Dear colleague,

The widths of the satellites of a SrRuO$_3$/SrTiO$_3$ superlattice tell you how well the shutter doses repeat from one period to the next. I derive those widths for a model stack and then invert a set of readings for three unknowns: the mean period $L$, the standard deviation $s$ of a single period, and the resolution width $w_0$ of the diffractometer. I also carry the errors of the readings through to each of the three.

## The model stack

Let $z$ run along the growth direction and let $Q$ be the scattering wavevector along $z$. The amplitude is $\int\rho(z)e^{iQz}\,dz$, where $\rho$ is the laterally averaged scattering density. This is the kinematic approximation, with absorption and refraction left out. Every width below is a full width at half maximum on the wavevector axis.

The film has $N$ periods. Each begins with a SrRuO$_3$ layer of fixed thickness $t$ and ends with a SrTiO$_3$ spacer. I take the spacer thickness to be proportional to the dose, which is the flux multiplied by the time the shutter is open. Thickness is a continuous variable, a fraction of a cell standing for a partly filled plane. The SrRuO$_3$ layers then start at positions $z_0,\dots,z_{N-1}$ with

$$z_{n+1}=z_n+L+\delta_n ,$$

where the errors $\delta_n$ are independent Gaussian variables of mean zero and standard deviation $s\ll L-t$. An error made in one period is thus passed on to every later layer.

Both materials are assumed to share one lattice with plane spacing $a$ = 3.905 Å, the compiled room-temperature lattice constant of SrTiO$_3$ (Zhang 2017). For $t$ I assume 2 cells. The common spacing and the value of $t$ are parameters of the model, and results that rest on them are the model's.

On a common lattice a dose error moves the boundaries between the materials and leaves the lattice planes in place. With $f(z)=1$ inside SrRuO$_3$ and $f(z)=0$ elsewhere, I therefore write the density in the film as

$$\rho(z)=\sum_G\left[\rho_G+\Delta\rho_G\,f(z)\right]e^{-iGz},\qquad G=\frac{2\pi l}{a},$$

with integer $l$. Here $\rho_G$ are the Fourier coefficients of the spacer material and $\Delta\rho_G$ are the differences between the two materials. Near one reflection I keep the term with that $G$. Its part $\rho_G$ gives the parent reflection, which I take as subtracted from the data. The remaining amplitude is

$$A=F(q)\sum_{n=0}^{N-1}e^{iqz_n},\qquad F(q)=\Delta\rho_G\,\frac{e^{iqt}-1}{iq},\qquad q=Q-G. \tag{1}$$

The wavevector that multiplies the thickness errors is therefore $q$, the distance from the parent reflection. For the satellites of the origin, $G=0$, it equals $Q$. I treat $F$ as constant across any one satellite, so that the sum in (1) sets the line shape.

## The mean line shape

Define $S_N=\langle|\sum_n e^{iqz_n}|^2\rangle/N$, where the brackets denote the average over the errors, that is, over films grown with the same recipe. Two layers $k$ periods apart are separated by $kL$ plus a sum of $k$ independent errors. A Gaussian error has $\langle e^{iq\delta}\rangle=e^{-q^2s^2/2}$, and the averages of independent factors multiply, so

$$\left\langle e^{iq(z_{n+k}-z_n)}\right\rangle=\phi^k,\qquad \phi=e^{i\theta-\gamma},\qquad \theta=qL,\qquad \gamma=\frac{q^2s^2}{2}. \tag{2}$$

The squared sum contains $N$ diagonal terms and, for each $k\ge1$, $N-k$ such pairs together with their complex conjugates. Summing the geometric series gives

$$S_N=1+2\,\mathrm{Re}\sum_{k=1}^{N-1}\left(1-\frac kN\right)\phi^k=\mathrm{Re}\left[\frac{1+\phi}{1-\phi}-\frac{2\phi\,(1-\phi^N)}{N(1-\phi)^2}\right]. \tag{3}$$

Where $\theta$ is a multiple of $2\pi$, the second term in the bracket is the fraction $(1-e^{-N\gamma})/(N\sinh\gamma)$ of the first. A thick film therefore means $N\gamma\gg1$: the film contains many stretches of $1/\gamma$ periods, the distance over which the phase correlation (2) decays. In that limit

$$S_\infty=\frac{\sinh\gamma}{\cosh\gamma-\cos\theta}. \tag{4}$$

At fixed $\gamma$ this function peaks at $q_m=2\pi m/L$, and the nonzero integer $m$ is the order of the satellite. It falls to half its height at a distance $\theta_h$ from the peak at which the denominator has doubled, so that $1-\cos\theta_h=\cosh\gamma-1$. In half angles this reads $\sin(\theta_h/2)=\sinh(\gamma/2)$, and expansion gives

$$\theta_h=\gamma+\frac{\gamma^3}{12}+\dots$$

Over this half width $\gamma$ itself changes by the fraction $\gamma/(\pi|m|)$, so holding it fixed is consistent when $\gamma\ll1$. The peak is then the Lorentzian $2\gamma/[\gamma^2+(\theta-2\pi m)^2]$, and its full width in $q$ is $2\gamma/L$:

$$\Delta q_m=\frac{q_m^2s^2}{L}=\frac{4\pi^2s^2}{L^3}\,m^2 . \tag{5}$$

This is the disorder width of a thick film for $q_m^2s^2\ll1$. It grows as the square of the order and is the same on both sides of the parent reflection.

## Resolution and finite thickness

I assume that the instrument convolves the profile with a Lorentzian of unit area and width $w_0$, the same for all orders. A pair of layers at separation $z$ contributes $e^{iqz}$ to the intensity, and the convolution multiplies this term by the Fourier transform of the Lorentzian, $e^{-w_0|z|/2}$. For $w_0s\ll1$ the separation in this factor may be replaced by its mean $kL$. Equations (3) and (4) then keep their form with

$$\gamma=\frac{q^2s^2+w_0L}{2}. \tag{6}$$

Finite thickness enters the sum in (3) through the factor $1-k/N$. The terms that carry the sum have $k$ up to about $1/\gamma$. For $N\gamma\gg1$ the factor can therefore be replaced by $e^{-k/N}$, which agrees with it to first order in $k/N$ and adds $1/N$ to $\gamma$. The three contributions to the recorded width $w_m$ thus add:

$$w_m=b+Bm^2,\qquad b=w_0+\frac{2}{NL},\qquad B=\frac{4\pi^2s^2}{L^3}. \tag{7}$$

The conditions are $1/N\ll\gamma\ll1$, with $\gamma$ from (6). A plot of width against $m^2$ is a straight line whose slope contains the dose error and whose intercept contains the instrument and the film thickness.

## The readings

The following readings are made for this exercise and rounded as data are. They stand for profiles around the 002 reflection ($l=2$), averaged over many films of $N$ = 200 periods grown with one recipe. Each position $Q_m$ has the standard error $\sigma_Q$ = 0.005 nm$^{-1}$, and each width has the standard error $\sigma_m$ listed. I take all these errors to be Gaussian and independent.

| Order $m$ | $Q_m$ (nm$^{-1}$) | $w_m$ (nm$^{-1}$) | $\sigma_m$ (nm$^{-1}$) |
|---|---|---|---|
| −4 | 28.974 | 0.0541 | 0.0025 |
| −3 | 29.768 | 0.0342 | 0.0015 |
| −2 | 30.579 | 0.0241 | 0.0010 |
| −1 | 31.374 | 0.0158 | 0.0008 |
| +1 | 32.987 | 0.0170 | 0.0008 |
| +2 | 33.786 | 0.0226 | 0.0010 |
| +3 | 34.591 | 0.0365 | 0.0015 |
| +4 | 35.387 | 0.0503 | 0.0025 |

## The period from the positions

The positions obey $Q_m=G+\kappa m$ with $\kappa=2\pi/L$. Because the orders sum to zero, the least-squares equations for $G$ and $\kappa$ separate. The estimate of $G$ is the mean of the eight positions, with standard error $\sigma_Q/\sqrt8$. It is 32.181 ± 0.002 nm$^{-1}$, within one standard error of $4\pi/a$ = 32.180 nm$^{-1}$.

The estimate of the spacing is a linear combination of independent readings, so their variances add with the squared coefficients:

$$\kappa=\frac{\sum_m mQ_m}{\sum_m m^2},\qquad \sigma_\kappa=\frac{\sigma_Q}{\sqrt{\sum_m m^2}},\qquad \frac{\sigma_L}{L}=\frac{\sigma_\kappa}{\kappa}. \tag{8}$$

The last relation holds to first order in the error. The readings give $\kappa$ = 0.8025 ± 0.0006 nm$^{-1}$ and $L$ = 7.830 ± 0.006 nm, or 20.05 cells.

## The dose error from the widths

Put $x_m=m^2$, give each width the weight $p_m=1/\sigma_m^2$, and minimise

$$\chi^2=\sum_m p_m\,(w_m-b-Bx_m)^2 .$$

Write $P=\sum p_m$ for the total weight, $\bar x=\sum p_mx_m/P$ and $\bar w=\sum p_mw_m/P$ for the weighted means, and $D=\sum p_m(x_m-\bar x)^2$. Setting the derivatives with respect to $b$ and $B$ to zero gives

$$B=\sum_m c_mw_m,\qquad c_m=\frac{p_m(x_m-\bar x)}{D},\qquad b=\bar w-B\bar x . \tag{9}$$

The coefficients satisfy $\sum c_m=0$ and $\sum c_mx_m=1$. The variance of the slope is $\sum c_m^2\sigma_m^2=1/D$. The mean $\bar w$ has variance $1/P$, and its covariance with $B$ is $\sum c_m/P=0$. It follows that

$$\sigma_B^2=\frac1D,\qquad \sigma_b^2=\frac1P+\frac{\bar x^2}{D},\qquad \mathrm{cov}(b,B)=-\frac{\bar x}{D}. \tag{10}$$

For the table, $\bar x$ = 3.83, and

- $B$ = 0.00238 ± 0.00010 nm$^{-1}$,
- $b$ = 0.01396 ± 0.00056 nm$^{-1}$.

Their correlation coefficient is -0.70: an error that raises the intercept tends to lower the slope.

Finite thickness accounts for $2/(NL)$ = 0.00128 nm$^{-1}$ of the intercept. The resolution width is the remainder, $w_0$ = 0.0127 ± 0.0006 nm$^{-1}$, with the errors of the two terms added in quadrature.

Solving (7) for $s$ and taking the logarithmic differential gives

$$s=\frac{\sqrt{BL^3}}{2\pi},\qquad \frac{ds}{s}=\frac12\frac{dB}{B}+\frac32\frac{dL}{L}. \tag{11}$$

The slope comes from the widths and the period from the positions, so their errors are independent, and to first order

$$\left(\frac{\sigma_s}{s}\right)^2=\left(\frac{\sigma_B}{2B}\right)^2+\left(\frac{3\sigma_L}{2L}\right)^2 . \tag{12}$$

The widths contribute a relative error of 2.14 % and the positions 0.12 %, so the widths dominate. The result is $s$ = 0.170 ± 0.004 nm, or 0.44 of a cell.

The relative scatter of the spacer dose is $s/(L-t)$. Its relative error follows from (12) with the factor $3/2$ replaced by $3/2-L/(L-t)$. With the assumed $t$, the dose scatters by 2.41 ± 0.05 % of its mean. Flux and open time enter the thickness through their product, so this figure does not say which of them varies.

## Which readings matter

The pair of orders $\pm m$ supplies the fraction $2c_m^2\sigma_m^2D$ of the variance of $B$:

| Orders | $c_m$ | Share of the variance (%) |
|---|---|---|
| ±1 | -0.0459 | 26.0 |
| ±2 | 0.0018 | 0.1 |
| ±3 | 0.0239 | 24.7 |
| ±4 | 0.0202 | 49.3 |

The second orders lie close to $\bar x$ and supply less than one percent. The fourth orders supply the largest share. The first orders enter with a negative coefficient because they fix the baseline from which the higher orders rise. If you left that baseline out and put the width of order +1 straight into (5), you would get 0.45 nm, which is 2.7 times the fitted $s$.

If $b$ were known separately and without error, the slope would be $\sum p_mx_m(w_m-b)/\sum p_mx_m^2$, with variance $1/(D+P\bar x^2)$. The relative error of $s$ would then fall from 2.1 % to 1.5 %.

Systematic errors pass through the same coefficients. Shifts $d_m$ of the widths change the result, to first order, by

$$\frac{ds}{s}=\frac{1}{2B}\sum_m c_md_m . \tag{13}$$

A shift common to all orders drops out, because $\sum c_m=0$. Reading every width too large by a small fraction $\epsilon$ raises $s$ by the fraction $\epsilon/2$. Stretching the whole wavevector axis by the fraction $\epsilon$ also lowers $L$ by that fraction, and (11) then gives $ds/s=\epsilon/2-3\epsilon/2=-\epsilon$.

## Tests of the interpretation

**The quadratic law.** Eight widths and two parameters leave six degrees of freedom. The fit has $\chi^2$ = 4.6, and under the stated errors a value at least this large has probability 0.59. A width linear in the order, fitted by (9) with $x_m=|m|$, gives $\chi^2$ = 30.3 and a probability of 4 × 10⁻⁵. The readings agree with the quadratic law and reject the linear one.

**The origin of the wavevector.** Suppose that a thickness error displaced the lattice planes of all later periods rigidly, as a gap would. The phase error would be $Q\delta_n$, the disorder width would be $Q^2s^2/L$, and the widths would rise steadily down the table of readings. Instead they fall from order −4 to order −1, by 15 standard errors of the difference. The readings thus reject rigid displacements and agree with measuring $q$ from the parent reflection. Using $Q$ in place of $q$ in (5) for order +4 would make $s$ too small by a factor of 11.

The satellite width $w_m$ is plotted below against $Q$, with the eight readings, the quadratic law (7) for $b$ = 0.01396 nm$^{-1}$ and $B$ = 0.00238 nm$^{-1}$, and the fit linear in $|m|$, both drawn for continuous $m=(Q-G)/\kappa$. The readings follow the parabola centred on the parent reflection, while the linear fit passes above the second orders and below the fourth. The curve for rigid displacements, with the same $b$ and with $s$ chosen to meet the parabola at order +4, rises steadily and misses the minimum altogether.

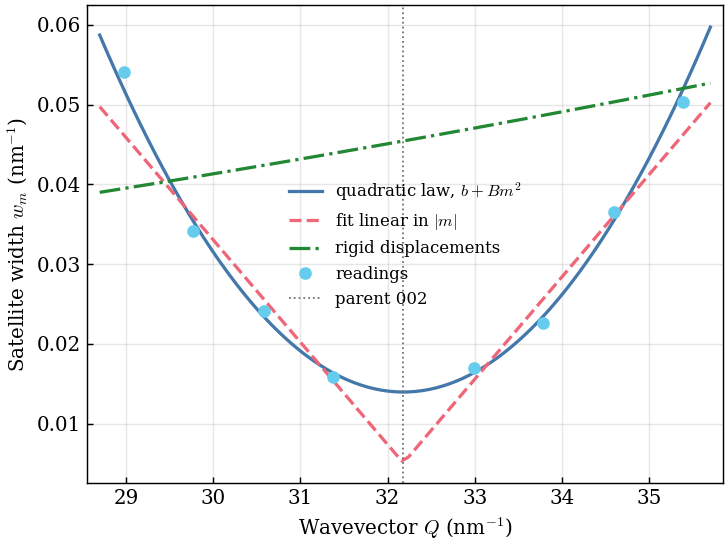

**The conditions of the straight line.** With the fitted parameters, $\gamma$ from (6) runs from 0.059 at the first order to 0.20 at the fourth. The smallest $N\gamma$ is 11.8, the largest $q_m^2s^2$ is 0.30, and $w_0s$ = 0.0022. To find what these finite values do to the result, I solve numerically for the half-maximum points of (3), keeping $N$ finite and letting $\gamma$ vary with $q$ as in (6). Since (3) is even in $q$, the two signs of an order have the same width.

| Orders | Line (7) (nm$^{-1}$) | Width of (3) (nm$^{-1}$) | Difference divided by $\sigma_m$ |
|---|---|---|---|
| ±1 | 0.01634 | 0.01652 | 0.23 |
| ±2 | 0.02347 | 0.02360 | 0.13 |
| ±3 | 0.03537 | 0.03550 | 0.09 |
| ±4 | 0.05202 | 0.05225 | 0.09 |

Each difference is below a third of the standard error of its reading. Inserted as $d_m$ in (13), the differences shift $s$ by less than a tenth of $\sigma_s$, so the straight line is adequate for these readings.

## What the fitted number describes

The widths measure errors that accumulate. To see this, give each SrRuO$_3$ layer an additional independent Gaussian displacement of standard deviation $u$ that is not passed on to later layers. The difference of two such displacements has variance $2u^2$ whatever their distance, so every term with $k\ge1$ in (3) gains the same factor $e^{-q^2u^2}$. The profile becomes

$$1-e^{-q^2u^2}+e^{-q^2u^2}S_N .$$

With that factor constant across a satellite, the peak is lower and stands on a flat background, and its width above the background is unchanged. A dose error that is made good in the following spacer is a displacement of this kind and does not enter the fitted $s$.

The fitted $s$ also describes the growth process, of which one film is a finite sample. The log-likelihood of one thickness error is $-\ln s-\delta^2/(2s^2)$ plus a constant. Its derivative with respect to $s$ is $(\delta^2-s^2)/s^3$, and the mean square of this derivative, the Fisher information, is $2/s^2$. By the Cramér–Rao inequality, an unbiased estimate of $s$ from $M$ independent thicknesses obeys

$$\frac{\sigma_s}{s}\ge\frac{1}{\sqrt{2M}} . \tag{14}$$

The bound applies to diffraction data too, since they depend on $s$ through those thicknesses and the instrument noise carries no further information about it. One film has $M=N-1$ separations, for which the bound is 5.0 %. This exceeds the 2.1 % found from (12), so independent errors as small as those in the table cannot describe an estimate of the process from a single film. That precision requires at least about 1100 separations, which means at least 6 films of this thickness in the average.

For kinematic scattering from a common lattice, with independent Gaussian dose errors, a Lorentzian resolution and profiles averaged over films, your readings thus give a mean period of 7.830 ± 0.006 nm, a resolution width of 0.0127 ± 0.0006 nm$^{-1}$, and a period-to-period scatter of 0.170 ± 0.004 nm.

With best regards